# Charge transition level from defect formation energies

## Statement

A point defect in charge state $q$ has the formation energy

$$E_f(q)=E_{\rm tot}(q)-E_{\rm bulk}-\sum_i n_i\mu_i+q\,(E_V+E_F).$$

For two charge states $q\neq q'$ of a defect with the same atoms, the thermodynamic transition level is

$$\varepsilon(q/q')=\frac{E_{\rm tot}(q)-E_{\rm tot}(q')}{q'-q}-E_V .$$

It contains neither $E_{\rm bulk}$ nor any atomic chemical potential. In equilibrium at temperature $T$ the populations obey

$$\frac{N_q}{N_{q'}}=\frac{g_q}{g_{q'}}\exp\left[-\frac{(q-q')\,[E_F-\varepsilon(q/q')]}{kT}\right].$$

**Conventions.**

- $q$ is an integer, the defect charge in units of the elementary charge. A defect with $q=+1$ has one electron fewer than the neutral one.
- $E_{\rm tot}(q)$ is the energy of the cell with the defect, relaxed in charge state $q$ and corrected for the finite cell size. $E_{\rm bulk}$ is the energy of the same cell without the defect.
- $n_i$ is the number of atoms of element $i$ added to the cell, negative for atoms removed. A nitrogen vacancy has $n_{\rm N}=-1$, so its formation energy contains $+\mu_{\rm N}$.
- $E_V$ is the valence band edge of the host at the defect, on the potential reference used for $E_{\rm tot}(q)$. $E_F$ and $\varepsilon$ are measured from $E_V$.
- $g_q$ is the number of degenerate electronic ground states in charge state $q$. The vibrational partition function, measured from $E_{\rm tot}(q)$, is taken to be the same in all charge states.

## A nitrogen vacancy in h-BN on MoS₂

Take a vacancy in hexagonal boron nitride (h-BN) that exchanges electrons with a MoS₂ film at 300 K. The film is assigned the bulk indirect gap of 1.23 eV (compiled value, Li 2013). All other parameters of this model are assumed:

| Assumed quantity | Value |
|---|---|
| $E_{\rm tot}(+1)$, $E_{\rm tot}(0)$, $E_{\rm tot}(-1)$ | −805.6, −800.0, −793.4 eV |
| $E_{\rm bulk}$ | −816.0 eV |
| $E_V$ of h-BN | 2.0 eV |
| $\mu_{\rm N}$, nitrogen-rich and nitrogen-poor | −8.0 and −10.5 eV |
| $g_{+1}$, $g_0$, $g_{-1}$ | 1, 2, 1 |
| MoS₂ valence edge above h-BN valence edge | 2.5 eV |
| Fermi level below the MoS₂ conduction edge (n-type film) | 0.1 eV |

The bands are taken as flat, and the total energies are taken to include the polarisation of the MoS₂.

**Levels.** The formula for $\varepsilon$ gives

- $\varepsilon(+/0)=E_{\rm tot}(0)-E_{\rm tot}(+1)-E_V$, which is 3.60 eV;
- $\varepsilon(0/-)=E_{\rm tot}(-1)-E_{\rm tot}(0)-E_V$, which is 4.60 eV;
- $\varepsilon(+/-)=\tfrac12[E_{\rm tot}(-1)-E_{\rm tot}(+1)]-E_V$, which is 4.10 eV.

The third level is the mean of the first two. At that Fermi level the charged states have equal formation energies, and both lie above the neutral one by $\tfrac12[\varepsilon(0/-)-\varepsilon(+/0)]$, here 0.500 eV. The neutral state therefore has the lowest formation energy between $\varepsilon(+/0)$ and $\varepsilon(0/-)$.

The lowest line changes from $q=+1$ to $q=0$ at $\varepsilon(+/0)$ and from $q=0$ to $q=-1$ at $\varepsilon(0/-)$, while the two charged states cross above the neutral line. The lines are the formation energies of the three charge states against the Fermi level, for the nitrogen-rich value $\mu_{\rm N}$ of −8.0 eV.

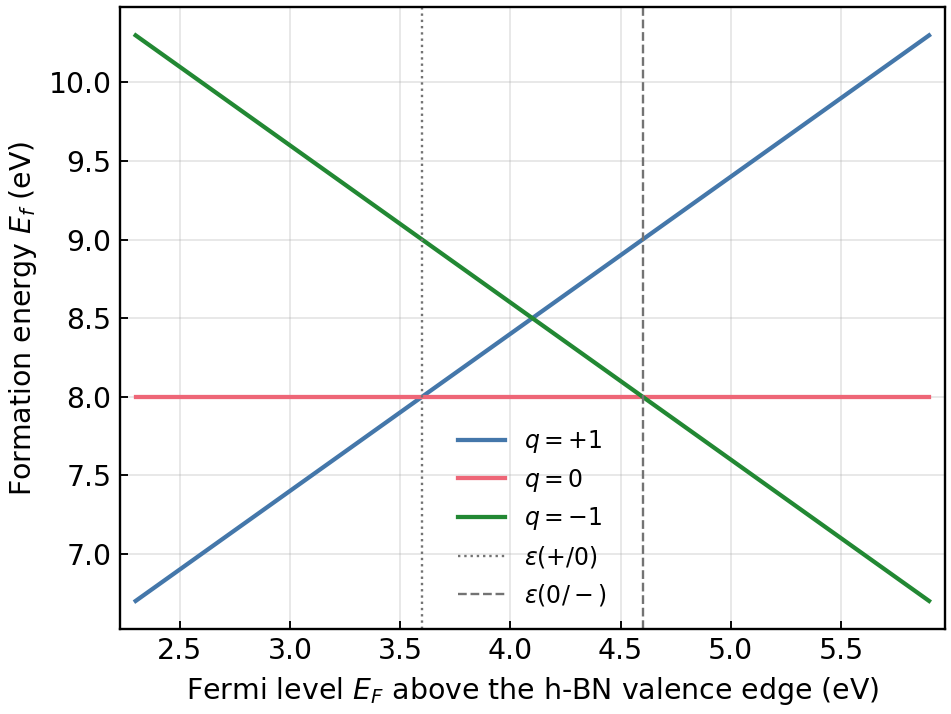

**Fermi level.** The MoS₂ film sets the Fermi level. Measured from the h-BN valence edge, it is the valence edge offset plus the MoS₂ gap minus the depth below the conduction edge, which is 3.63 eV. The formation energies there are:

| Charge state | Nitrogen-rich, eV | Nitrogen-poor, eV |
|---|---|---|
| $+1$ | 8.03 | 5.53 |
| $0$ | 8 | 5.50 |
| $-1$ | 8.97 | 6.47 |

The change of $\mu_{\rm N}$ shifts each column as a whole. The differences within a column, and with them the levels, stay the same.

**Populations.** For the n-type film $E_F-\varepsilon(+/0)$ is 30 meV and $N_{+1}/N_0$ is 0.157, so neutral vacancies outnumber positive ones. If the Fermi level instead lies 0.1 eV above the MoS₂ valence edge, then $E_F$ is 2.60 eV and $N_{+1}/N_0$ is 3.15 × 10¹⁶: the positive state outnumbers the neutral one.

**Equal populations.** Setting $N_q=N_{q'}$ gives

$$E_F^{(1/2)}=\varepsilon(q/q')+\frac{kT}{q-q'}\ln\frac{g_q}{g_{q'}} .$$

For $+1$ and $0$ this is 3.58 eV. The level $\varepsilon$ marks equal formation energies; equal populations are displaced from it when the degeneracies differ.

## First derivation: minimum of the grand potential

**Energy of one defect.** Replace a perfect cell by a cell with the defect in charge state $q$. The cell energy changes by $E_{\rm tot}(q)-E_{\rm bulk}$. The atomic reservoirs supply $n_i$ atoms each and lose the energy $\sum_i n_i\mu_i$. The electron reservoir receives $q$ electrons at its electrochemical potential $E_V+E_F$ and gains $q(E_V+E_F)$. For negative $q$ it supplies $|q|$ electrons, and the same expression holds. The sum of these changes is $E_f(q)$.

**Counting.** Let the crystal have $N_s$ nitrogen sites, with $N_q$ vacancies in charge state $q$ and $N_v=\sum_q N_q$ vacancies in total. For independent vacancies the number of arrangements is

$$W=\frac{N_s!}{(N_s-N_v)!\,\prod_q N_q!}\prod_q g_q^{N_q}.$$

At fixed $T$, $\mu_i$ and $E_F$, equilibrium minimises

$$\Phi=\sum_q N_qE_f(q)-kT\ln W .$$

The common vibrational factor adds a term proportional to $N_v$. This term and a possible constraint of fixed $N_v$ are both covered by adding $\eta N_v$ to $\Phi$, where $\eta$ does not depend on $q$.

**Minimisation.** Stirling's formula, $\ln N!\simeq N\ln N-N$, gives

$$\frac{\partial \ln W}{\partial N_q}=\ln\frac{g_q\,(N_s-N_v)}{N_q}.$$

The condition $\partial(\Phi+\eta N_v)/\partial N_q=0$ then reads

$$E_f(q)+\eta=kT\ln\frac{g_q\,(N_s-N_v)}{N_q},$$

and therefore

$$N_q=(N_s-N_v)\,g_q\,e^{-[E_f(q)+\eta]/kT}.$$

The stationary point is a minimum. The second derivatives of $-\ln W$ are $\delta_{qq'}/N_q+1/(N_s-N_v)$, which form a positive diagonal matrix plus a positive semidefinite one.

**Ratio.** Dividing the results for $q$ and $q'$ removes $\eta$ and the number of empty sites:

$$\frac{N_q}{N_{q'}}=\frac{g_q}{g_{q'}}\,e^{-[E_f(q)-E_f(q')]/kT}.$$

The same atoms are added or removed in both charge states, so $E_{\rm bulk}$ and $\sum_i n_i\mu_i$ cancel:

$$E_f(q)-E_f(q')=E_{\rm tot}(q)-E_{\rm tot}(q')+(q-q')(E_V+E_F).$$

**Level.** Define $\varepsilon(q/q')$ as the value of $E_F$ at which this difference vanishes. Then

$$(q'-q)\,[E_V+\varepsilon(q/q')]=E_{\rm tot}(q)-E_{\rm tot}(q').$$

Division by $q'-q$ gives the stated level. Inserting it back gives

$$E_f(q)-E_f(q')=(q-q')\,[E_F-\varepsilon(q/q')],$$

and with it the stated population ratio. $\square$

**If the atoms differ.** Suppose state $q$ contains a bound hydrogen atom that state $q'$ lacks. The atomic terms then do not cancel, and the crossing lies at

$$E_F=\frac{E_{\rm tot}(q)-E_{\rm tot}(q')-\sum_i(n_i-n_i')\mu_i}{q'-q}-E_V .$$

This crossing depends on $\mu_{\rm H}$. The independence from chemical potentials thus rests on equal $n_i$.

## Second derivation: balance of capture and emission

This route starts from a vacancy that already exists. It uses transition rates, and neither a formation energy nor an atomic reservoir enters.

**Rates between microstates.** Let $i$ label the electronic and vibrational microstates of the vacancy in charge state $q$, with energies $E_i$, and $j$ those in charge state $q-1$, with energies $E_j$. An electron in a MoS₂ state $k$ of energy $\epsilon_k$, on the same absolute scale as $E_V$, can enter the vacancy. By Fermi's golden rule the rate coefficient is

$$a_{ijk}=\frac{2\pi}{\hbar}|V_{ijk}|^2\,\delta(E_j-E_i-\epsilon_k).$$

The reverse process has the same coefficient, because $|V_{ijk}|^2$ is the same in both directions. Capture needs an occupied state $k$, with probability $f_k$. Emission needs an empty one, with probability $1-f_k$.

**Thermal average.** Let the microstates of each charge state be in thermal equilibrium among themselves, with partition function

$$Z_q=\sum_i e^{-E_i/kT}=g_q\,z\,e^{-E_{\rm tot}(q)/kT},$$

where $z$ is the common vibrational factor. The averaged coefficients for capture and emission through state $k$ are

$$C_k=\sum_{ij}\frac{e^{-E_i/kT}}{Z_q}\,a_{ijk},\qquad L_k=\sum_{ij}\frac{e^{-E_j/kT}}{Z_{q-1}}\,a_{ijk}.$$

The delta function enforces $E_i=E_j-\epsilon_k$, so $e^{-E_i/kT}=e^{\epsilon_k/kT}e^{-E_j/kT}$ in every contributing term. Hence

$$C_k=\frac{Z_{q-1}}{Z_q}\,e^{\epsilon_k/kT}L_k .$$

**Sum over the band.** The Fermi–Dirac distribution gives

$$\frac{f_k}{1-f_k}=e^{-(\epsilon_k-E_V-E_F)/kT}.$$

In the product with $C_k$ the energy $\epsilon_k$ cancels:

$$f_kC_k=\frac{Z_{q-1}}{Z_q}\,e^{(E_V+E_F)/kT}\,(1-f_k)L_k .$$

The factor in front is the same for every $k$. It therefore also relates the total capture rate $R_c=\sum_k f_kC_k$ to the total emission rate $R_e=\sum_k(1-f_k)L_k$, whatever the density of states and the matrix elements:

$$\frac{R_c}{R_e}=\frac{g_{q-1}}{g_q}\exp\left[-\frac{E_{\rm tot}(q-1)-E_{\rm tot}(q)-E_V-E_F}{kT}\right].$$

**Steady state.** One-electron steps connect the charge states in a chain. An end state has a single link, so in the steady state the net flow through that link is zero. The next link then also carries no net flow, and so on along the chain. Each link obeys $N_qR_c=N_{q-1}R_e$, so

$$\frac{N_{q-1}}{N_q}=\frac{R_c}{R_e}.$$

**Several electrons.** For $q>q'$ multiply the ratios of all steps from $q$ down to $q'$. The intermediate energies and degeneracies cancel in pairs:

$$\frac{N_{q'}}{N_q}=\frac{g_{q'}}{g_q}\exp\left[-\frac{E_{\rm tot}(q')-E_{\rm tot}(q)-(q-q')(E_V+E_F)}{kT}\right].$$

The exponential equals one at a single Fermi level,

$$E_F=\frac{E_{\rm tot}(q')-E_{\rm tot}(q)}{q-q'}-E_V=\varepsilon(q/q').$$

Written with this level, the inverse ratio is

$$\frac{N_q}{N_{q'}}=\frac{g_q}{g_{q'}}\exp\left[-\frac{(q-q')\,[E_F-\varepsilon(q/q')]}{kT}\right].$$

Exchanging the names $q$ and $q'$ inverts both sides, which covers $q<q'$. $\square$

**An explicit rate model.** For the step from $+1$ to $0$ let one classical coordinate $x$ describe the lattice, with energies

$$E_{\rm tot}(+1)+\tfrac12\kappa x^2\quad\text{and}\quad E_{\rm tot}(0)+\tfrac12\kappa(x-d)^2 .$$

Put $\lambda=\tfrac12\kappa d^2$ and $\Delta_k=E_{\rm tot}(0)-E_{\rm tot}(+1)-\epsilon_k$. An electron transfer at fixed $x$ conserves energy at $x^*=(\lambda+\Delta_k)/(\kappa d)$. The Boltzmann weights of this point in the two charge states give

$$C_k\propto g_0\,e^{-(\lambda+\Delta_k)^2/4\lambda kT},\qquad L_k\propto g_{+1}\,e^{-(\lambda-\Delta_k)^2/4\lambda kT},$$

with the same prefactor, since the curvatures are equal and the coupling is taken as the same for all microstates. Now assume $\lambda$ of 0.5 eV and a MoS₂ conduction band with constant density of states and constant coupling over a width of 1.0 eV. Numerical integration over this band gives $R_c/R_e$ of 6.383. The inverse of the population formula, $N_0/N_{+1}$, gives 6.383.

## What each route assumes

**Both routes** use these premises:

- The electron reservoir has a fixed temperature and Fermi level.
- $E_{\rm tot}(q)$ and $E_V$ share one potential reference. If this reference shifts all electron energies by $\delta$, then $E_{\rm tot}(q)$ changes by $-q\delta$ and $E_V$ by $+\delta$, and $\varepsilon(q/q')$ is unchanged.
- The energy of a vacancy does not depend on the charge states of the others.
- The vibrational factor is common to all charge states. If it is a state-dependent $z_q$, then $g_q$ is replaced by $g_qz_q$ in the population ratio of both routes.

**The first route** assumes thermodynamic equilibrium between the charge states and numbers large enough for Stirling's formula. It needs no transfer mechanism. The vacancies may be in equilibrium with the atomic reservoirs or frozen in at a fixed number, since $\eta$ cancels in the ratio.

**The second route** assumes weak coupling to independent reservoir electrons, thermalised microstates between transfers, and a chain of one-electron steps in its steady state. It needs no site counting and no large number of vacancies: for a single vacancy, $N_q$ is replaced by the probability of charge state $q$. Atomic chemical potentials are absent from the start, because an electron transfer moves no atoms between the crystal and a reservoir.